\section*{Hard-core bosons in a harmonic trap}

\subsection*{Premises and conventions}

Consider $N$ identical spinless bosons of mass $m$ on a line, with coordinates $x_1,\dots,x_N$, in a harmonic trap of angular frequency $\omega$. The energy of a normalised wave function $\psi$ is the quadratic form
\begin{equation}
h[\psi]=\int \sum_{i=1}^{N}\left(\frac{\hbar^2}{2m}\left|\frac{\partial\psi}{\partial x_i}\right|^2+\frac{m\omega^2x_i^2}{2}|\psi|^2\right)dx_1\cdots dx_N .
\label{form}
\end{equation}
The bosons are point-like hard cores: $\psi$ is symmetric under exchange and vanishes wherever $x_i=x_j$ with $i\neq j$. There is no other interaction. The oscillator length is $l=\sqrt{\hbar/(m\omega)}$, and the normalised oscillator orbitals are
\begin{equation}
\phi_n(x)=\frac{H_n(x/l)\,e^{-x^2/2l^2}}{\sqrt{2^n n!\sqrt{\pi}\,l}},\qquad n=0,1,2,\dots,
\label{orb}
\end{equation}
where the Hermite polynomial $H_n$ has leading coefficient $2^n$. The density $n(x)$ and the momentum distribution $n(p)$ both integrate to $N$. Subscripts $B$ and $F$ denote the bosons and spinless non-interacting fermions of the same mass in the same trap.

\subsection*{Statement}

\textbf{(a) Mapping.} Multiplication by
\begin{equation}
A=\prod_{i<j}\operatorname{sgn}(x_j-x_i)
\label{A}
\end{equation}
turns the fermion problem into the boson problem. The two have the same spectrum, and $\psi_B(t)=A\psi_F(t)$ at all times if this holds initially.

\textbf{(b) Ground state.} The ground state is non-degenerate, with
\begin{equation}
\psi_B=|\psi_F|=C\prod_{i<j}|x_i-x_j|\,\exp\left(-\sum_{i}\frac{x_i^2}{2l^2}\right),\qquad E_0=\frac{N^2}{2}\hbar\omega,
\label{gs}
\end{equation}
\begin{equation}
C=\frac{2^{N(N-1)/4}}{l^{N^2/2}}\left(N!\,\pi^{N/2}\prod_{n=0}^{N-1}n!\right)^{-1/2}.
\label{C}
\end{equation}

\textbf{(c) Density.} The ground-state density is
\begin{equation}
n(x)=\sum_{n=0}^{N-1}|\phi_n(x)|^2 .
\label{dens}
\end{equation}
For $N\to\infty$ it tends to the semicircle
\begin{equation}
n_{\rm sc}(x)=\frac{1}{\pi l}\sqrt{2N-\frac{x^2}{l^2}},\qquad |x|\le\sqrt{2N}\,l,
\label{sc}
\end{equation}
in this sense: the distribution of $u=x/(\sqrt{2N}\,l)$ with probability density $\sqrt{2N}\,l\,n/N$ converges weakly to the one with density $(2/\pi)\sqrt{1-u^2}$ on $[-1,1]$.

\textbf{(d) Breathing mode.} In any state of finite energy, the mean of $Q=\sum_i x_i^2$ is a constant plus an oscillation at angular frequency $2\omega$. If the trap frequency is changed suddenly from $\omega_0$ to $\omega$ in the ground state, then
\begin{equation}
\frac{\langle Q\rangle_t}{\langle Q\rangle_0}=\cos^2\omega t+\frac{\omega_0^2}{\omega^2}\sin^2\omega t .
\label{quench}
\end{equation}

\textbf{(e) Momentum.} For $N\ge2$ the ground-state momentum distributions differ, with $n_B(p=0)>n_F(p=0)$. For $N=2$,
\begin{equation}
\frac{n_B(0)}{n_F(0)}=\frac{4\sqrt2+2\arcsin(1/3)}{\pi}.
\label{ratio}
\end{equation}

\subsection*{Proof of (a): the mapping}

Let $\psi_F$ be antisymmetric with finite $h[\psi_F]$. Exchange of $x_i$ and $x_j$ changes its sign, so its boundary value on the plane $x_i=x_j$ equals its own negative and is zero. The factor $A$ is the sign of $\prod_{i<j}(x_j-x_i)$, which is antisymmetric. Hence $A\psi_F$ is symmetric and vanishes at coincidence, as the boson premise demands. Conversely, $A$ turns every admissible boson function into an antisymmetric one. Since $A^2=1$ away from the planes, the map is invertible and preserves scalar products.

Within each ordering of the particles $A$ is constant. It jumps only on the planes $x_i=x_j$, where the function vanishes, so differentiation produces no surface term:
\begin{equation}
\frac{\partial}{\partial x_i}(A\psi_F)=A\frac{\partial\psi_F}{\partial x_i},\qquad h[A\psi_F]=h[\psi_F].
\label{grad}
\end{equation}
Both forms are non-negative and closed, because boundary values depend continuously on $\psi$ in the norm set by $h$ and the scalar product. Each form therefore defines one self-adjoint Hamiltonian, and equality of the forms gives
\begin{equation}
H_B=AH_FA,\qquad e^{-iH_Bt/\hbar}=A\,e^{-iH_Ft/\hbar}A .
\label{unitary}
\end{equation}
This proves (a).

\subsection*{Proof of (b): the ground state}

$H_F$ is a sum of one-particle oscillator Hamiltonians acting on antisymmetric functions. Slater determinants of the $\phi_n$ form a complete set of its eigenstates, with energies $\hbar\omega\sum_i(n_i+\frac12)$ and distinct $n_i$. The sum of $N$ distinct non-negative integers is smallest for the set $0,1,\dots,N-1$ and for no other set. The ground state is thus non-degenerate, and
\begin{equation}
E_0=\hbar\omega\sum_{n=0}^{N-1}\left(n+\frac12\right)=\hbar\omega\left[\frac{N(N-1)}{2}+\frac N2\right]=\frac{N^2}{2}\hbar\omega .
\end{equation}
Its wave function is $\psi_F=(N!)^{-1/2}\det[\phi_n(x_j)]$, with row index $n=0,\dots,N-1$ and column index $j$. Subtracting suitable multiples of lower rows removes every term of $H_n$ except the leading one, without changing the determinant. The Vandermonde identity then gives
\begin{equation}
\det\left[H_n(x_j/l)\right]=\prod_{n=0}^{N-1}2^n\,\det\left[(x_j/l)^n\right]=2^{N(N-1)/2}\,l^{-N(N-1)/2}\prod_{i<j}(x_j-x_i).
\label{vdm}
\end{equation}
The normalisation factors in \eqref{orb} contribute
\begin{equation}
\prod_{n=0}^{N-1}\left(2^nn!\sqrt\pi\,l\right)^{-1/2}=2^{-N(N-1)/4}\,\pi^{-N/4}\,l^{-N/2}\left(\prod_{n=0}^{N-1}n!\right)^{-1/2}.
\end{equation}
Multiplying these factors and $(N!)^{-1/2}$ yields $C$ in \eqref{C}, since the powers of $l$ add to $-N(N-1)/2-N/2=-N^2/2$. Multiplication by $A$ replaces the product of differences by its absolute value, which proves \eqref{gs}.

\subsection*{Proof of (c): the density}

As $|A|=1$ almost everywhere, $|\psi_B|^2=|\psi_F|^2$, and the two densities agree. In $N\int|\psi_F|^2dx_2\cdots dx_N$, expand both determinants over permutations. Orthonormality in $x_2,\dots,x_N$ forces the two permutations to be equal. Each orbital then occupies the first place $(N-1)!$ times, and the prefactor $N/N!$ leaves \eqref{dens}.

For the limit, start from Mehler's formula at equal arguments, valid for $0\le t<1$:
\begin{equation}
\sum_{n=0}^{\infty}t^n\phi_n(x)^2=\frac{1}{l\sqrt{\pi(1-t^2)}}\exp\left(-\frac{1-t}{1+t}\frac{x^2}{l^2}\right).
\label{mehler}
\end{equation}
Multiply by $e^{ikx}$ and integrate. Sum and integral may be exchanged because $\sum_n t^n\int\phi_n^2dx$ converges. With $z=k^2l^2/2$ and $(1+t)/(1-t)=1+2t/(1-t)$, the Gaussian integral gives
\begin{equation}
\sum_{n=0}^{\infty}t^n\int\phi_n^2e^{ikx}dx=\frac{e^{-z/2}}{1-t}\exp\left(-\frac{zt}{1-t}\right).
\end{equation}
A further factor $1/(1-t)$ turns the coefficients into partial sums. The coefficient of $t^{N-1}$ is then the Fourier transform of the density. Expanding the exponential,
\begin{equation}
\frac{1}{(1-t)^2}\exp\left(-\frac{zt}{1-t}\right)=\sum_{j=0}^\infty\frac{(-z)^j}{j!}\frac{t^j}{(1-t)^{j+2}},
\end{equation}
and the coefficient of $t^{N-1-j}$ in $(1-t)^{-j-2}$ is $\binom{N}{j+1}$. Therefore
\begin{equation}
\int n(x)e^{ikx}dx=e^{-z/2}\sum_{j=0}^{N-1}\binom{N}{j+1}\frac{(-z)^j}{j!}.
\label{char}
\end{equation}
Now set $kl=s/\sqrt{2N}$ with fixed $s$, so that $kx=su$ and $z=s^2/(4N)$, and divide by $N$. Since $\binom{N}{j+1}N^{-j-1}$ is at most $1/(j+1)!$ and tends to this value, dominated convergence gives
\begin{equation}
\frac1N\int n(x)e^{ikx}dx\;\longrightarrow\;\sum_{j=0}^{\infty}\frac{(-s^2/4)^j}{j!\,(j+1)!}=\frac{2J_1(s)}{s}.
\label{limit}
\end{equation}
The even moments of the semicircle are beta integrals,
\begin{equation}
\frac2\pi\int_{-1}^{1}u^{2j}\sqrt{1-u^2}\,du=\frac{(2j)!}{4^j\,j!\,(j+1)!},
\end{equation}
and its odd moments vanish. Inserting them in the series of $e^{isu}$ reproduces \eqref{limit}. By L\'evy's continuity theorem, convergence of the characteristic functions to that of the semicircle implies weak convergence. Returning to $x$ multiplies the limiting density by $N/(\sqrt{2N}\,l)$, which gives \eqref{sc}.

The scaled density $\sqrt{2N}\,l\,n/N$ is plotted against $u$ for $N=2$ and $N=10$, together with the limiting semicircle; only the half $0\le u\le1$ is shown, since all three curves are even. The ripples about the semicircle are weaker and more closely spaced for the larger $N$. At $u=1$, where the semicircle ends, both exact densities are still positive, the one for $N=10$ being the smaller.

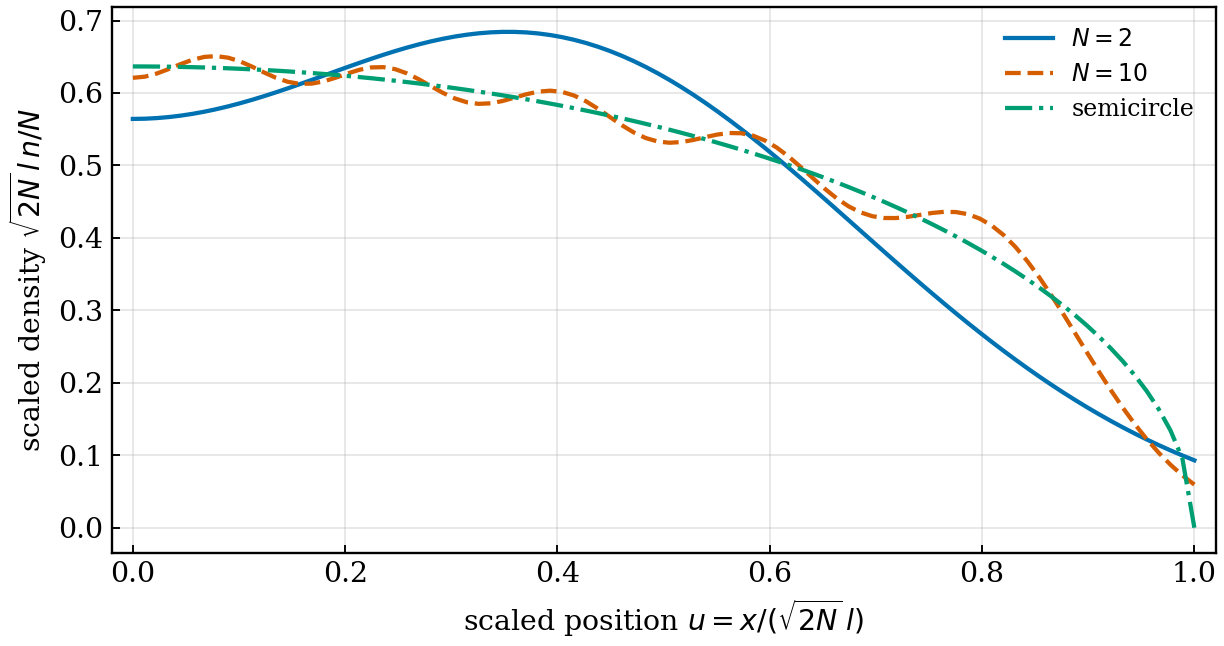

\subsection*{Proof of (d): the breathing mode}

$Q$ is a function of the coordinates and commutes with $A$. By (a), its mean at time $t$ is the same for $\psi_B(t)$ and $\psi_F(t)$. For the free fermions each coordinate obeys the Heisenberg equation of one oscillator, so
\begin{equation}
x_i(t)=x_i\cos\omega t+\frac{p_i}{m\omega}\sin\omega t .
\end{equation}
Squaring with the order of operators kept, and summing over $i$,
\begin{equation}
Q(t)=\sum_i\left[x_i^2\cos^2\omega t+\frac{p_i^2}{m^2\omega^2}\sin^2\omega t+\frac{x_ip_i+p_ix_i}{2m\omega}\sin2\omega t\right].
\label{Qt}
\end{equation}
As $\cos^2\omega t$ and $\sin^2\omega t$ equal $(1\pm\cos2\omega t)/2$, the time dependence has angular frequency $2\omega$. Here $p_i$ acts on $\psi_F$.

For the sudden change, the initial state is the ground state at $\omega_0$. In orbital $n$ the kinetic and potential energies are equal, each $\hbar\omega_0(n+\frac12)/2$. Summation over $n<N$ gives
\begin{equation}
\sum_i\langle x_i^2\rangle=\frac{N^2\hbar}{2m\omega_0},\qquad \sum_i\langle p_i^2\rangle=\frac{N^2m\hbar\omega_0}{2}.
\label{moments}
\end{equation}
The mean of $x_ip_i+p_ix_i$ vanishes because $\psi_F$ is real. Inserting these means in \eqref{Qt} and dividing by $\langle Q\rangle_0$ proves \eqref{quench}.

\subsection*{Proof of (e): the momentum distribution}

Let $X=(x_2,\dots,x_N)$. With plane waves normalised as $e^{ipx/\hbar}/\sqrt{2\pi\hbar}$,
\begin{equation}
n(p)=\frac{N}{2\pi\hbar}\int dX\left|\int dx\,e^{-ipx/\hbar}\psi(x,X)\right|^2 .
\label{np}
\end{equation}
At $p=0$ the inner integral is $\int\psi_F\,dx$ for fermions and $\int|\psi_F|\,dx$ for bosons. For almost every $X$, the real function $\psi_F(x,X)$ changes sign at $x=x_2$, so $|\int\psi_F\,dx|<\int|\psi_F|\,dx$. Hence $n_B(0)>n_F(0)$. Both distributions are continuous, so they differ on a whole interval around $p=0$. Their second moments nevertheless agree, since \eqref{grad} makes the kinetic energies equal.

For $N=2$, measure lengths in $l$. Then $\psi_F=(x_2-x_1)e^{-(x_1^2+x_2^2)/2}/\sqrt\pi$, and the boson integral needs
\begin{equation}
g(y)=\int|x-y|e^{-x^2/2}dx=2e^{-y^2/2}+\sqrt{2\pi}\,y\operatorname{erf}\left(\frac{y}{\sqrt2}\right).
\label{g}
\end{equation}
The fermion integral $\int(y-x)e^{-x^2/2}dx=\sqrt{2\pi}\,y$ gives $\int e^{-y^2}2\pi y^2dy=\pi^{3/2}$. The ratio is therefore $S/\pi^{3/2}$ with $S=\int e^{-y^2}g^2dy$. Integration by parts gives, for $a,b>0$,
\begin{equation}
\int y\operatorname{erf}(ay)e^{-by^2}dy=\frac{a}{b\sqrt{a^2+b}} .
\label{erf1}
\end{equation}
Let $F(a)=\int e^{-y^2}\operatorname{erf}^2(ay)\,dy$. Differentiating and using \eqref{erf1} with $b=1+a^2$,
\begin{equation}
F'(a)=\frac{4}{\sqrt\pi}\frac{a}{(1+a^2)\sqrt{1+2a^2}},\qquad F(a)=\frac{2}{\sqrt\pi}\arcsin\frac{a^2}{1+a^2},
\end{equation}
where $F(0)=0$ fixes the constant. At $a=1/\sqrt2$ the argument of the arcsine is $1/3$. Another integration by parts yields
\begin{equation}
\int y^2\operatorname{erf}^2\left(\frac{y}{\sqrt2}\right)e^{-y^2}dy=\frac{1}{\sqrt\pi}\arcsin\frac13+\frac13\sqrt{\frac2\pi}.
\end{equation}
The square, cross and square terms of $g^2$ now add to
\begin{equation}
S=2\sqrt{2\pi}+\frac{4\sqrt{2\pi}}{3}+\left(2\sqrt\pi\arcsin\frac13+\frac{2\sqrt{2\pi}}{3}\right)=4\sqrt{2\pi}+2\sqrt\pi\arcsin\frac13 .
\end{equation}
Division by $\pi^{3/2}$ proves \eqref{ratio}, whose value is 2.02.

\subsection*{Numerical illustration: $^{87}$Rb in a one-dimensional tube}

Take 20 atoms of mass 86.909 amu in one tube with axial frequency $\omega/2\pi=$ 60 Hz. One-dimensional motion and the point-like hard core are assumed, so the results are those of the model.

The oscillator length is $l=$ 1.39 $\mu$m. The ground-state energy is $E_0/h=$ 12 kHz, or $E_0/k_B=$ 576 nK. The semicircle ends at $\sqrt{2N}\,l=$ 8.81 $\mu$m from the centre.

The density at the centre follows from \eqref{mehler} at $x=0$, which gives $\phi_{2k}(0)^2=\binom{2k}{k}/(4^k\sqrt\pi\,l)$ and zero for odd indices. Induction on $q$ shows that $\sum_{k<q}\binom{2k}{k}4^{-k}=2q\binom{2q}{q}4^{-q}$. For even $N$, setting $q=N/2$ gives
\begin{equation}
n(0)=\frac{N}{2^N\sqrt\pi\,l}\binom{N}{N/2}.
\label{centre}
\end{equation}
This is 1.43 atoms per $\mu$m. The semicircle gives 1.45 atoms per $\mu$m, which is larger by 1.3\%.

The breathing frequency is $2\omega/2\pi=$ 120 Hz. Suppose the cloud is prepared in its ground state at $\omega_0/2\pi=$ 66 Hz and the trap is then suddenly relaxed to 60 Hz. By \eqref{moments} the initial root-mean-square width $\sqrt{\langle Q\rangle/N}$ is 4.20 $\mu$m. By \eqref{quench} it grows by the factor $\omega_0/\omega$ to its maximum of 4.62 $\mu$m after half a breathing period, 4.17 ms.